FLAT-BAND VOLTAGE OF A CHARGED BILAYER: PROBLEMS AND SOLUTIONS

Conventions for all problems

The stack is planar. The coordinate x runs from the semiconductor surface at x = 0 to the gate at x = T = t₁ + t₂. The lower layer (thickness t₁, permittivity ε₁) touches the semiconductor, and the upper layer (t₂, ε₂) touches the gate. Here ε₁ and ε₂ are absolute permittivities, that is, relative permittivity times ε₀.

Three fixed charges are present, each with its own sign:
Q₁, per area, in the plane x = 0, on the dielectric side of the semiconductor surface;
Q₂, per area, in the plane x = t₁;
ρ₂, per volume, uniform in the upper layer.

The gate voltage V is measured relative to the semiconductor, and q > 0 is the elementary charge. With work functions W_m of the gate and W_s of the semiconductor, φ_ms = (W_m − W_s)/q, which is a voltage. Flat band means that the semiconductor has no field and no space charge up to its surface. Unless a problem says otherwise, the interfaces carry no dipole steps, so the electrostatic potential ψ is continuous.

PROBLEM 1. The field at flat band [4 marks]

(a) Find the displacement D(x) and the field E(x) in both layers at flat band.
(b) Find the charge per area on the gate.

Solution

(a) Take a Gauss box of unit area with one face in the semiconductor and the other at x. The field at the first face is zero, so D(x) equals the fixed charge per area enclosed:

0 < x < t₁:  D = Q₁
t₁ < x < T:  D = Q₁ + Q₂ + ρ₂(x − t₁)

Division by the local permittivity gives the field:

0 < x < t₁:  E = Q₁/ε₁
t₁ < x < T:  E = [Q₁ + Q₂ + ρ₂(x − t₁)]/ε₂

A positive E points towards the gate.

(b) The field inside the metal is zero. A box that reaches from the semiconductor into the metal therefore encloses zero total charge, and

Q_gate = −(Q₁ + Q₂ + ρ₂t₂).

At flat band the gate holds the whole countercharge of the fixed charges.

PROBLEM 2. The thickness law [6 marks]

(a) Show that V_FB = φ_ms + ψ(T) − ψ(0).
(b) Derive V_FB as a function of the two thicknesses.

Solution

(a) The local vacuum level of an electron is −qψ, up to a common constant. The Fermi level lies below it by the work function:

gate:  E_F,m = −qψ(T) − W_m
semiconductor:  E_F,s = −qψ(0) − W_s

The second line uses flat band, because ψ then has the value ψ(0) throughout the semiconductor. The applied voltage is the Fermi-level difference divided by −q:

V_FB = −(E_F,m − E_F,s)/q = ψ(T) − ψ(0) + (W_m − W_s)/q.

The last term is φ_ms.

(b) Since E = −dψ/dx, the potential difference is minus the integral of E from 0 to T. The two layers contribute

lower layer:  ∫E dx = Q₁t₁/ε₁
upper layer:  ∫E dx = (Q₁ + Q₂)t₂/ε₂ + ρ₂t₂²/(2ε₂)

Inserting both into (a) and collecting the terms in Q₁ gives the thickness law:

V_FB = φ_ms − Q₁(t₁/ε₁ + t₂/ε₂) − Q₂t₂/ε₂ − ρ₂t₂²/(2ε₂)

Each positive charge lowers V_FB. The sheets enter linearly in t₂, and the volume charge enters quadratically, because a thicker upper layer holds more charge and holds it at a larger mean distance from the gate.

PROBLEM 3. The weight of a charge [5 marks]

(a) For any fixed charge density ρ(x) in the stack, sheets included, write V_FB − φ_ms as one integral over the charge.
(b) Recover the thickness law from it.
(c) Add a uniform volume charge ρ₁ in the lower layer and find its contribution.

Solution

(a) As in Problem 1, D(x) is the charge between 0 and x. Hence

V_FB − φ_ms = −∫₀ᵀ dx [1/ε(x)] ∫₀ˣ ρ(x′) dx′.

The double integral covers 0 < x′ < x < T. Doing the x integral first gives

V_FB − φ_ms = −∫₀ᵀ ρ(x′) s(x′) dx′,  with s(x′) = ∫ from x′ to T of dx/ε(x).

The weight s(x′) is the reciprocal of the capacitance per area between the plane x′ and the gate.

(b) The weights are

at x′ = 0:  s = t₁/ε₁ + t₂/ε₂
at x′ = t₁:  s = t₂/ε₂
in the upper layer:  s = (T − x′)/ε₂

The first two multiply Q₁ and Q₂. The third, integrated with ρ₂ over the upper layer, gives ρ₂t₂²/(2ε₂). The sum is the thickness law.

(c) In the lower layer s = (t₁ − x′)/ε₁ + t₂/ε₂. Integration from 0 to t₁ gives the contribution

−ρ₁t₁[t₁/(2ε₁) + t₂/ε₂].

Its dependence on t₂ is that of a sheet of charge ρ₁t₁. The remaining problems take ρ₁ = 0.

PROBLEM 4. What a thickness series determines [7 marks]

The upper layer is grown with thicknesses d, 2d and 3d on the same lower layer. The flat-band voltages are V_a, V_b and V_c. The quantities φ_ms, Q₁, Q₂ and ρ₂ are the same in all three stacks.

(a) Find ρ₂, Q₁ + Q₂ and Q₁ from the readings, with φ_ms known.
(b) Let the interfaces carry dipole steps whose sum is Δ, counted as the rise of ψ on the way from semiconductor to gate and independent of thickness. Which of the results change?
(c) Show that a series in t₁ separates Q₁ from Δ.

Solution

(a) At fixed t₁ the law is a parabola, V_FB = A + Bt₂ + Ct₂², with

A = φ_ms − Q₁t₁/ε₁,  B = −(Q₁ + Q₂)/ε₂,  C = −ρ₂/(2ε₂).

The differences of successive readings are

V_b − V_a = Bd + 3Cd²
V_c − V_b = Bd + 5Cd²

Subtracting the first from the second gives 2Cd² = V_a − 2V_b + V_c. Back-substitution gives

A = 3V_a − 3V_b + V_c
Bd = (−5V_a + 8V_b − 3V_c)/2

The charges follow:

ρ₂ = −ε₂(V_a − 2V_b + V_c)/d²
Q₁ + Q₂ = ε₂(5V_a − 8V_b + 3V_c)/(2d)
Q₁ = ε₁(φ_ms − 3V_a + 3V_b − V_c)/t₁

(b) The steps add Δ to ψ(T) − ψ(0), hence to V_FB and to A, while B and C stay as they are. The results for ρ₂ and Q₁ + Q₂ are unchanged. The formula for Q₁, used without knowledge of Δ, returns Q₁ − ε₁Δ/t₁ in place of Q₁. The value inferred for Q₂ is then too large by ε₁Δ/t₁.

(c) At fixed t₂ the law gives ∂V_FB/∂t₁ = −Q₁/ε₁. Neither φ_ms nor Δ appears in this slope, so it yields Q₁ by itself.

PROBLEM 5. A straight line through a parabola [6 marks]

The three readings of Problem 4 are fitted by least squares with a straight line V = A′ + B′t₂, as if ρ₂ were zero. Take Δ = 0.

(a) Find the apparent sheet charge −ε₂B′.
(b) Find the apparent Q₁ from the intercept A′.
(c) Find the distance of each reading from the line.

Solution

(a) The mean thickness is 2d, and the deviations from it are −d, 0 and d. The slope is therefore

B′ = (V_c − V_a)/(2d) = B + 4Cd.

With B and C from Problem 4,

−ε₂B′ = Q₁ + Q₂ + 2dρ₂.

The line counts the volume charge as a sheet that holds the charge of a layer of mean thickness.

(b) The line passes through the mean point. The mean of the readings is A + 2Bd + (1 + 4 + 9)Cd²/3, so

A′ = A + 2Bd + (1 + 4 + 9)Cd²/3 − 2d(B + 4Cd) = A + 5ρ₂d²/(3ε₂).

The apparent charge at the semiconductor is

Q₁′ = ε₁(φ_ms − A′)/t₁ = Q₁ − 5ρ₂d²ε₁/(3ε₂t₁).

For positive Q₁ and a sufficiently large positive ρ₂, Q₁′ is negative.

(c) The middle reading lies above the line by V_b − (A′ + 2B′d) = −(2/3)Cd² = ρ₂d²/(3ε₂). The deviations of a least-squares line with free intercept sum to zero, and here the two outer ones are equal. Each outer reading therefore lies below the line by ρ₂d²/(6ε₂) when ρ₂ is positive.

PROBLEM 6. HfO₂ series on SiO₂ [12 marks]

A model stack has a lower layer of SiO₂ with t₁ = 1 nm and an upper layer of HfO₂. The relative permittivities are assumed to be 4 for the lower and 20 for the upper layer, and φ_ms is assumed to be −0.200 V. The made-up readings are

t₂ = 2 nm:  V_FB = −0.300 V
t₂ = 4 nm:  V_FB = −0.400 V
t₂ = 6 nm:  V_FB = −0.560 V

Each reading has an assumed independent standard uncertainty σ = 1 mV. All other inputs are taken as free of error.

(a) Find the charges, with Δ = 0, and their standard uncertainties.
(b) Find V_FB for t₂ from 2 to 6 nm in steps of 1 nm, term by term.
(c) What charges would a straight-line fit report?
(d) Find a second model, with Q₁ = 0 and a dipole step Δ, that gives the same readings. Which further stack distinguishes the two?

Solution

(a) Here d = 2 nm. The second difference V_a − 2V_b + V_c is -60.0 mV. The formulas of Problem 4, divided by q, give

ρ₂/q = 1.66 × 10¹⁹ cm⁻³
(Q₁ + Q₂)/q = 5.53 × 10¹¹ cm⁻²
Q₁/q = 1.33 × 10¹² cm⁻²

and, by subtraction,

Q₂/q = −7.74 × 10¹¹ cm⁻².

A result that is a sum of readings with weights w_i has the standard uncertainty σ√(Σw_i²). With g = ε₂/(2d) and k = ε₁/t₁ this gives

for ρ₂:  √6 ε₂σ/d², or 6.8 × 10¹⁷ cm⁻³ after division by q
for Q₁ + Q₂:  gσ√(5² + 8² + 3²), or 2.7 × 10¹¹ cm⁻²
for Q₁:  kσ√(3² + 3² + 1²), or 9.6 × 10¹⁰ cm⁻²
for Q₂:  σ√[(5g + 3k)² + (8g + 3k)² + (3g + k)²], or 3.7 × 10¹¹ cm⁻²

The last line uses the weights of the difference (Q₁ + Q₂) − Q₁, since both parts come from the same readings. Each charge exceeds its standard uncertainty in magnitude. The relative uncertainty is smaller for ρ₂ than for Q₁ + Q₂.

(b) The columns are the terms of the thickness law in mV, each with its sign. The constant φ_ms = -200.0 mV is added to obtain V_FB.

Upper thickness (nm) | Q₁ term | Q₂ term | ρ₂ term | V_FB
2 | -84.0 | 14.0 | -30.0 | -300.0
3 | -96.0 | 21.0 | -67.5 | -342.5
4 | -108.0 | 28.0 | -120.0 | -400.0
5 | -120.0 | 35.0 | -187.5 | -472.5
6 | -132.0 | 42.0 | -270.0 | -560.0

The first, third and fifth rows return the readings. The second and fourth rows are predictions of the model. At 2 nm the Q₁ term is larger in magnitude than the ρ₂ term, and at 6 nm the order is reversed.

(c) The results of Problem 5 give

apparent sheet charge:  (Q₁ + Q₂ + 2dρ₂)/q = 7.18 × 10¹² cm⁻²
apparent charge at the semiconductor:  Q₁′/q = −8.84 × 10¹¹ cm⁻²

The first is 13 times the sum Q₁ + Q₂ found in (a). The second has the wrong sign. The fit reveals its own fault: the middle reading lies 20.0 mV above the line, which is more than ten times σ.

The plot below shows the three readings with the thickness law for the charges from (a) and the straight-line fit, both extended to t₂ = 0, for t₁ = 1 nm, relative permittivities of 4 and 20, and φ_ms = -200.0 mV. At t₂ = 0 the thickness law lies below φ_ms, at -260.0 mV, whereas the straight line lies above it, at -160.0 mV. This is why the fit turns the positive Q₁ into a negative apparent charge.

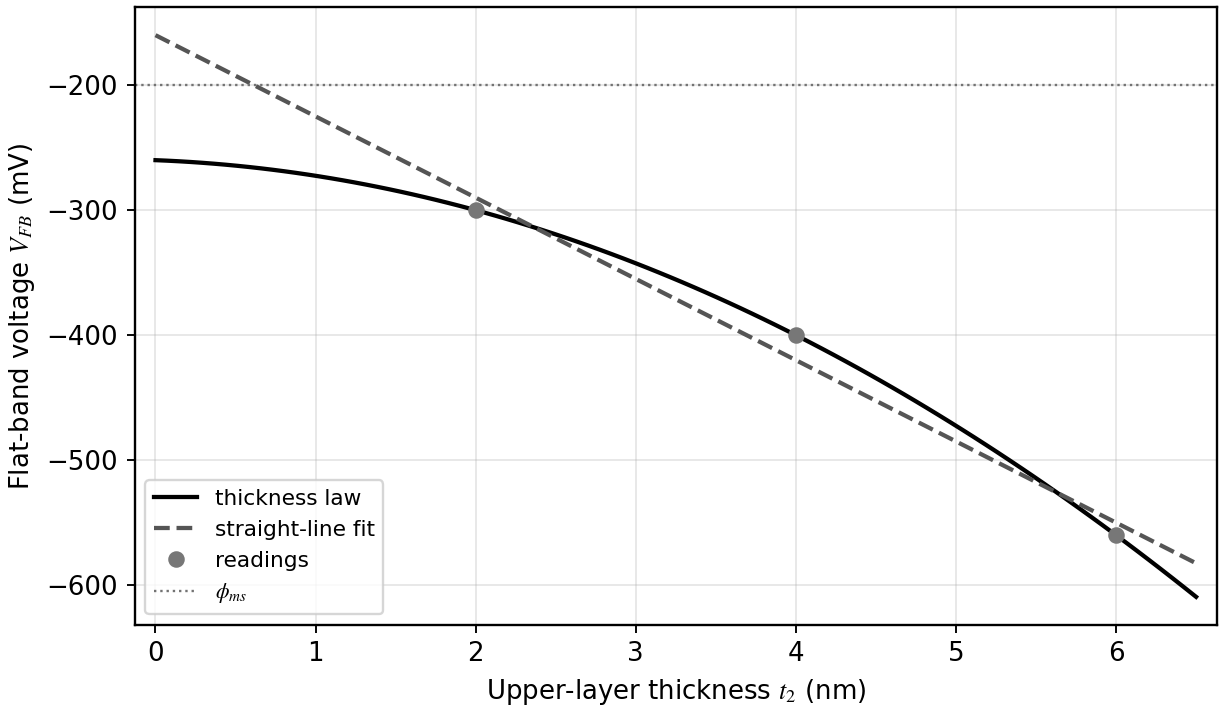

(d) The second model must have the same A, B and C. Equal C keeps ρ₂. Equal B with Q₁ = 0 places the whole sum in the plane between the layers, so Q₂/q = 5.53 × 10¹¹ cm⁻². Equal A requires φ_ms + Δ = φ_ms − Q₁t₁/ε₁, with Q₁ from (a), so

Δ = −Q₁t₁/ε₁ = -60.0 mV.

Both models agree at every t₂ on this lower layer, so no further HfO₂ thickness distinguishes them. A stack with a lower layer twice as thick and any t₂ of the series does. By Problem 4(c), the added lower thickness t₁ shifts V_FB by −Q₁t₁/ε₁ = -60.0 mV in the first model and by zero in the second.